KREIN TRACE FORMULA AND THE SPECTRAL SHIFT FUNCTION

Premises and conventions

H₀ is a bounded self-adjoint operator on a separable Hilbert space. The perturbation V is self-adjoint and of trace class, so it has orthonormal eigenvectors φⱼ and real non-zero eigenvalues vⱼ with

V = Σⱼ vⱼ |φⱼ⟩⟨φⱼ|,   ‖V‖₁ = Σⱼ |vⱼ| < ∞.

The perturbed operator is H = H₀ + V. With ‖·‖ the operator norm and R = ‖H₀‖ + ‖V‖, the interval J = [−R, R] contains the spectra of H₀ and H. The resolvents are G₀(z) = (z − H₀)⁻¹ and G(z) = (z − H)⁻¹. A trace-class operator times a bounded one is of trace class, so the perturbation determinant

D(z) = det[1 − V G₀(z)]   (1)

exists as a Fredholm determinant for every z outside the spectrum of H₀. The symbol ln D means the branch that tends to 0 as |z| → ∞. An argument E ± i0 means the limit of E ± iη as η decreases to 0. Integrals without limits run over the real axis. Traces count orbital states, and spin enters as an explicit factor 2.

Statement

A. Spectral shift function. The limit

ξ(E) = (1/π) Im ln D(E + i0)   (2)

exists for almost every real E. It vanishes outside J and satisfies

ln D(z) = ∫ ξ(E) dE/(E − z),   ∫ ξ dE = Tr V,   ∫ |ξ| dE ≤ ‖V‖₁,   (3)

for z outside J.

B. Trace formula. If f is analytic in a complex neighbourhood of J, then f(H) − f(H₀) is of trace class and

Tr[f(H) − f(H₀)] = ∫ f′(E) ξ(E) dE.   (4)

C. Density of states. The change in the density of states is, as a distribution,

Δρ(E) = −dξ/dE.   (5)

D. Scattering matrix. Let V have finite rank r. In an open interval around E, let H₀ have purely absolutely continuous spectrum with m channels |E,a⟩, a = 1, …, m, normalised to a delta function in energy. Let the amplitudes ⟨E,a|φⱼ⟩ be Hölder continuous in energy there, and let D(E + i0) ≠ 0. Then the m × m scattering matrix obeys

det S(E) = exp[−2πi ξ(E)].   (6)

E. Friedel sum. For independent electrons at a fixed chemical potential μ, with ξ continuous at μ, the number of electrons added by V at zero temperature is

ΔN = −2ξ(μ) = (2/π) Σₐ δₐ(μ).   (7)

The second form needs the premises of D at E = μ. The phase shifts δₐ are defined by the eigenvalues exp(2iδₐ) of S, with their multiples of π chosen as in Step 7.

Proof

The following properties of the Fredholm determinant are used, for trace-class K and L. The number det(1 + K) is continuous in K in the trace norm, and it is non-zero precisely when 1 + K is invertible. The determinant is multiplicative. The identity det(1 + KL) = det(1 + LK) holds, also for finite-rank maps between two different spaces. If K(z) is analytic in the trace norm and 1 + K is invertible, then

(d/dz) ln det(1 + K) = Tr[(1 + K)⁻¹ dK/dz].

Step 1. The logarithmic derivative of D

Since z − H = (z − H₀) − V,

1 − V G₀ = (z − H) G₀.   (8)

For z outside J this operator has the inverse (z − H₀)G, so D is analytic and has no zero there. Equation (8) also shows that a zero of D outside the spectrum of H₀ is a point of the spectrum of H. The bound ‖V G₀‖₁ ≤ ‖V‖₁/dist(z, J) gives D → 1 as |z| → ∞. The upper half-plane is simply connected, so the chosen branch of ln D is well defined in it.

Multiplying (8) from the left by G gives the resolvent identity

G − G₀ = G V G₀,

which shows that G − G₀ is of trace class. Now dG₀/dz = −G₀², so the derivative of 1 − V G₀ is V G₀². The derivative rule and the cyclic property of the trace give

d ln D/dz = Tr[(z − H₀) G V G₀²] = Tr[G V G₀] = Tr[G − G₀].   (9)

Step 2. A perturbation of rank one

Let V = v|φ⟩⟨φ| with φ normalised. Exchanging the factors in the determinant reduces it to a number:

D(z) = 1 − v g(z),   g(z) = ⟨φ|G₀(z)|φ⟩ = ∫ dσ(E)/(z − E).

Here σ is the spectral measure of H₀ in the state φ, a positive measure of total weight 1. For Im z > 0,

Im g(z) = −(Im z) ∫ dσ(E)/|z − E|² < 0.

Hence Im D has the sign of v throughout the upper half-plane. The principal logarithm of D is therefore analytic there, and because it tends to 0 at infinity it is the chosen branch. Its imaginary part lies between 0 and π for v > 0, and between −π and 0 for v < 0.

On the real axis outside J, D is real, continuous and non-zero, and it tends to 1 at both ends. It is therefore positive, and Im ln D vanishes there.

The Herglotz representation theorem is now used in the following form. If F is analytic in the upper half-plane and Im F is non-negative and bounded, then Im F(E + i0) exists almost everywhere. If this boundary value vanishes outside a finite interval, then

F(z) = C + (1/π) ∫ Im F(E + i0) dE/(E − z)

with a real constant C. The function F = sign(v) ln D meets these conditions, and C = 0 because F vanishes at infinity. This proves (2) and the first formula of (3) for rank one, with 0 ≤ ξ ≤ 1 for v > 0 and −1 ≤ ξ ≤ 0 for v < 0.

For large |z|, g(z) behaves as 1/z, so ln D behaves as −v/z. The integral in (3) behaves as −(1/z) ∫ ξ dE. Comparing the coefficients, and using the fact that ξ has one sign, gives

∫ ξ dE = v,   ∫ |ξ| dE = |v|.   (10)

Step 3. A general trace-class perturbation

Let Vₙ be the sum of the first n terms of V, with V₀ = 0, and put Hₙ = H₀ + Vₙ and Gₙ = (z − Hₙ)⁻¹. Since ‖Vₙ‖ ≤ ‖V‖, the spectrum of every Hₙ lies in J. Inserting Gₙ₋₁(z − Hₙ₋₁) = 1 between the two factors of (z − Hₙ)G₀ and using (8) gives

1 − Vₙ G₀ = [1 − vₙ|φₙ⟩⟨φₙ| Gₙ₋₁] [1 − Vₙ₋₁ G₀].

The determinant of the first bracket is the rank-one perturbation determinant of the pair Hₙ₋₁, Hₙ. Step 2 assigns to it a function ξₙ that vanishes outside J and has ∫ ξₙ dE = vₙ and ∫ |ξₙ| dE = |vₙ|. Multiplicativity and induction on n give

det[1 − Vₙ G₀(z)] = exp ∫ [ξ₁(E) + … + ξₙ(E)] dE/(E − z).

Because Σⱼ |vⱼ| is finite, the series ξ = Σⱼ ξⱼ converges in the space L¹ of integrable functions. Its sum has ∫ ξ dE = Σⱼ vⱼ = Tr V and ∫ |ξ| dE ≤ ‖V‖₁. For fixed z the factor 1/(E − z) is bounded on J, so the exponent converges. The left side tends to D(z), since Vₙ → V in the trace norm. The limiting exponent vanishes at infinity and is thus ln D. It is analytic everywhere outside J, which extends (3) to all such z.

It remains to identify this sum with the boundary value (2). Define ξ(E; η) = (1/π) Im ln D(E + iη). The imaginary part of (3) is

ξ(E; η) = (1/π) ∫ η ξ(E′) dE′/[(E′ − E)² + η²].   (11)

This is the Poisson integral of an integrable function. By the convergence theorem for such integrals it tends to ξ(E) almost everywhere and in L¹ as η decreases to 0. Statement A follows.

Adding the bounds of Step 2 gives a further result for V of rank r:

−r ≤ ξ ≤ 0 if all vⱼ < 0,   0 ≤ ξ ≤ r if all vⱼ > 0.   (12)

Step 4. The trace formula

Differentiating (3) with respect to z and comparing with (9) gives

Tr[G(z) − G₀(z)] = ∫ ξ(E) dE/(z − E)².   (13)

Take a contour that encircles J once anticlockwise within the region where f is analytic. The Cauchy formula for functions of a bounded operator gives

f(H) − f(H₀) = (1/(2πi)) ∮ f(z) [G(z) − G₀(z)] dz.

The bracket equals G V G₀ and is continuous in the trace norm along the contour. The integral is therefore of trace class, and the trace may be taken inside it. After (13) is inserted, the two integrations may be exchanged by Fubini's theorem, because ξ is integrable and the contour keeps a positive distance from J:

Tr[f(H) − f(H₀)] = ∫ ξ(E) [(1/(2πi)) ∮ f(z) dz/(z − E)²] dE.

By Cauchy's formula for the derivative, the inner bracket is f′(E). This proves (4).

Step 5. The density of states

For an operator, write Im G = (G − G†)/(2i). Stone's formula states that the integral of −(1/π) Im G(E + iη) over an energy interval converges strongly, as η decreases to 0, to the spectral projection of H on that interval, with half weight for eigenvalues at its ends. Accordingly, the change in the density of states at resolution η is defined as

Δρ(E; η) = −(1/π) Im Tr[G(E + iη) − G₀(E + iη)],

and Δρ is its limit. At fixed η the derivative with respect to z equals that with respect to E, so (9) gives

Δρ(E; η) = −∂ξ(E; η)/∂E.

For a smooth test function χ of compact support, integration by parts and the L¹ convergence of (11) yield

∫ χ(E) Δρ(E; η) dE = ∫ χ′(E) ξ(E; η) dE → ∫ χ′(E) ξ(E) dE.

This is the meaning of (5). Since ξ vanishes below J, −ξ(E) is the change in the number of states below E.

Step 6. The determinant of the scattering matrix

Let Φ be the map from ℂʳ into the Hilbert space whose columns are the φⱼ, and let Λ = diag(v₁, …, vᵣ), so that V = ΦΛΦ†. Define the r × r matrix Γ(z) = Φ†G₀(z)Φ. Exchanging factors in (1) gives

D(z) = det[1 − ΛΓ(z)].   (14)

Let A(E) be the m × r matrix of the amplitudes ⟨E,a|φⱼ⟩. The spectral interval around E contributes the integral of A†(E′)A(E′)/(z − E′) to Γ(z), and the rest of the spectrum contributes a term analytic near E. For Hölder continuous amplitudes the Sokhotski–Plemelj formula gives the boundary values Γ₊ and Γ₋ at E + i0 and E − i0, with

Γ₊ − Γ₋ = −2πi A†A,   Γ₋ = Γ₊†.   (15)

In stationary scattering theory the unitary matrix S has the elements of the unit matrix minus 2πi⟨E,a|𝒯|E,b⟩, where 𝒯 = (1 − V G₀)⁻¹V is the transition operator at E + i0. From (1 − V G₀)Φ = Φ(1 − ΛΓ) it follows that 𝒯 = Φ(1 − ΛΓ₊)⁻¹ΛΦ†. The inverse exists because D(E + i0) ≠ 0. Hence

S = 1 − 2πi A (1 − ΛΓ₊)⁻¹ Λ A†.

In the determinant, move the factor A from the left end of the product to the right end and use (15):

det S = det[1 + (1 − ΛΓ₊)⁻¹ Λ(Γ₊ − Γ₋)]
= det[(1 − ΛΓ₊)⁻¹ (1 − ΛΓ₋)]
= D(E − i0)/D(E + i0).

Since Γ₋ = Γ₊† and Λ is real and diagonal, the numerator is the complex conjugate of the denominator. By (2) the denominator is |D| exp(iπξ), so the ratio is exp(−2πiξ). This proves (6).

Step 7. The Friedel sum

At a temperature T > 0 the Fermi function is f(E) = 1/(1 + exp[(E − μ)/(k_B T)]), where k_B is the Boltzmann constant. Its poles lie at a distance of at least πk_B T from the real axis, so (4) applies. Counting both spin directions,

ΔN(T) = 2 Tr[f(H) − f(H₀)] = 2 ∫ f′(E) ξ(E) dE.   (16)

The function −f′ is positive and has unit integral. As T → 0 it tends uniformly to zero outside any neighbourhood of μ. Because ξ is integrable and continuous at μ, the right side tends to −2ξ(μ).

Finally, det S = exp(2i Σₐ δₐ), so (6) makes Σₐ δₐ equal to −πξ up to a multiple of π. Each δₐ is itself defined up to such a multiple, and the convention is adopted that Σₐ δₐ = −πξ. This gives (7).

Illustration: a model of a zinc impurity in copper

The host is represented by one band with an assumed filling of one electron per orbital. The orbital |0⟩ lies on the impurity site, and |n⟩, n = 1, 2, …, stands for one combination of orbitals on the n-th shell of neighbours. These orthonormal states form a chain with an assumed hopping energy t = 3 eV:

H₀ = t Σₙ (|n⟩⟨n+1| + |n+1⟩⟨n|),   n = 0, 1, 2, ….

All other host states are taken to be uncoupled from the chain and from V, so they drop out of D. Zinc follows copper in the periodic table and is assumed to carry one more unit of ionic charge. Neutrality then requires ΔN = 1 at zero temperature. The screened potential is assumed equal on the impurity and on the first shell,

V = ut (|0⟩⟨0| + |1⟩⟨1|),

and the pure number u is to be fixed by (7). All values below belong to this model.

The band states are ⟨n|E⟩ = sin[(n + 1)θ]/√(πt sin θ), with E = 2t cos θ and 0 < θ < π. They form one channel, with amplitudes that are smooth inside the band. Their squares are even in E, so the assumed filling puts μ at 0.

Write z = t(w + 1/w) with |w| < 1. The upper half-plane corresponds to Im w < 0, so E + i0 corresponds to w = exp(−iθ). Substitution shows that the decaying solution of (z − H₀)ψ = |0⟩ is ψₙ = wⁿ⁺¹/t. For the source |1⟩ it is ψ₀ = w²/t and ψₙ = (1 + w²)wⁿ/t for n ≥ 1. Thus

Γ₀₀ = w/t,   Γ₀₁ = Γ₁₀ = w²/t,   Γ₁₁ = w(1 + w²)/t,

and (14) becomes

D = (1 − uw)[1 − uw(1 + w²)] − u²w⁴ = 1 − 2uw + u²w² − uw³.

At the Fermi level w = −i and D = 1 − u² + iu. Neutrality demands ξ(0) = −1/2, so D must be a negative multiple of i, which fixes u = −1. For this value (12) confines ξ to the range from −2 to 0, and D = −i then gives ξ(0) = −1/2 as required. The potential is ut = -3.0 eV, the phase shift at the Fermi level is π/2, and S = −1 there.

With u = −1 the determinant is D = 1 + 2w + w² + w³. Inside the band, with x = E/t = 2 cos θ, it equals X − iY, where

X = x(x² + x − 1)/2,   Y = (x² + x + 1) sin θ.

Since Y > 0, the bound (12) selects the branch

ξ(E) = −1/2 + (1/π) arctan(X/Y).   (17)

This runs from −1 at the bottom of the band to 0 at its top.

Outside the band w is real, and dD/dw = 2 + 2w + 3w² is positive. As D = −1 at w = −1 and D = 1 at w = 0, there is one real zero, w_b = −0.5698. It marks a bound state at

E_b = t(w_b + 1/w_b) = -6.974 eV.

Between E_b and the band edge −2t, D is negative and (12) gives ξ = −1. Below E_b and above the band, D is positive out to infinity and ξ = 0. By (5) the bound state holds two added electrons, while the occupied part of the band changes by −2[ξ(0) − ξ(−2t)] = −1 electron. The net gain is the one electron required.

Near E = 0 the ratio X/Y is −x/2 to first order. Equations (5) and (17) then give Δρ(0) = 1/(2πt), which amounts to 0.106 states per eV for both spins together.

The plot below shows ξ(E) from (17) across the band, for u = −1 and t = 3 eV, together with its tangent at μ = 0, whose slope is −Δρ(0). The function runs from −1 at the lower band edge to 0 at the upper one and takes the neutrality value −1/2 at μ, but it is not monotonic. By (5), the impurity adds states where ξ falls, as it does around μ, and removes them where ξ rises, most steeply at the two band edges.

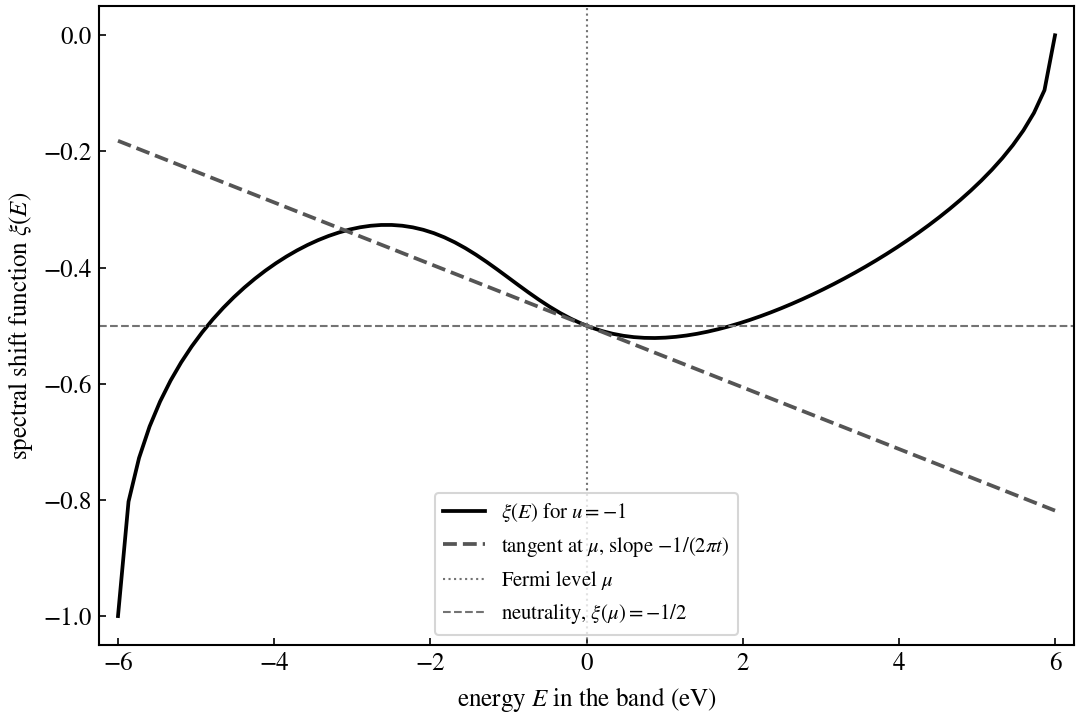

The integral of ξ is -0.974 eV from the interval below the band and -5.026 eV from the band. The total, -6.000 eV, equals Tr V = −2t, as (3) requires.

At T = 1000 K, with μ held at 0, the integral in (16) gives ΔN = 0.9983. The trace in (16) is evaluated independently by cutting the chain after 120 orbitals, diagonalising H and H₀, and summing the Fermi function over their eigenvalues. This gives a lowest eigenvalue of H of -6.974 eV and ΔN = 0.9983, in agreement with the zero of the perturbation determinant and with the trace formula.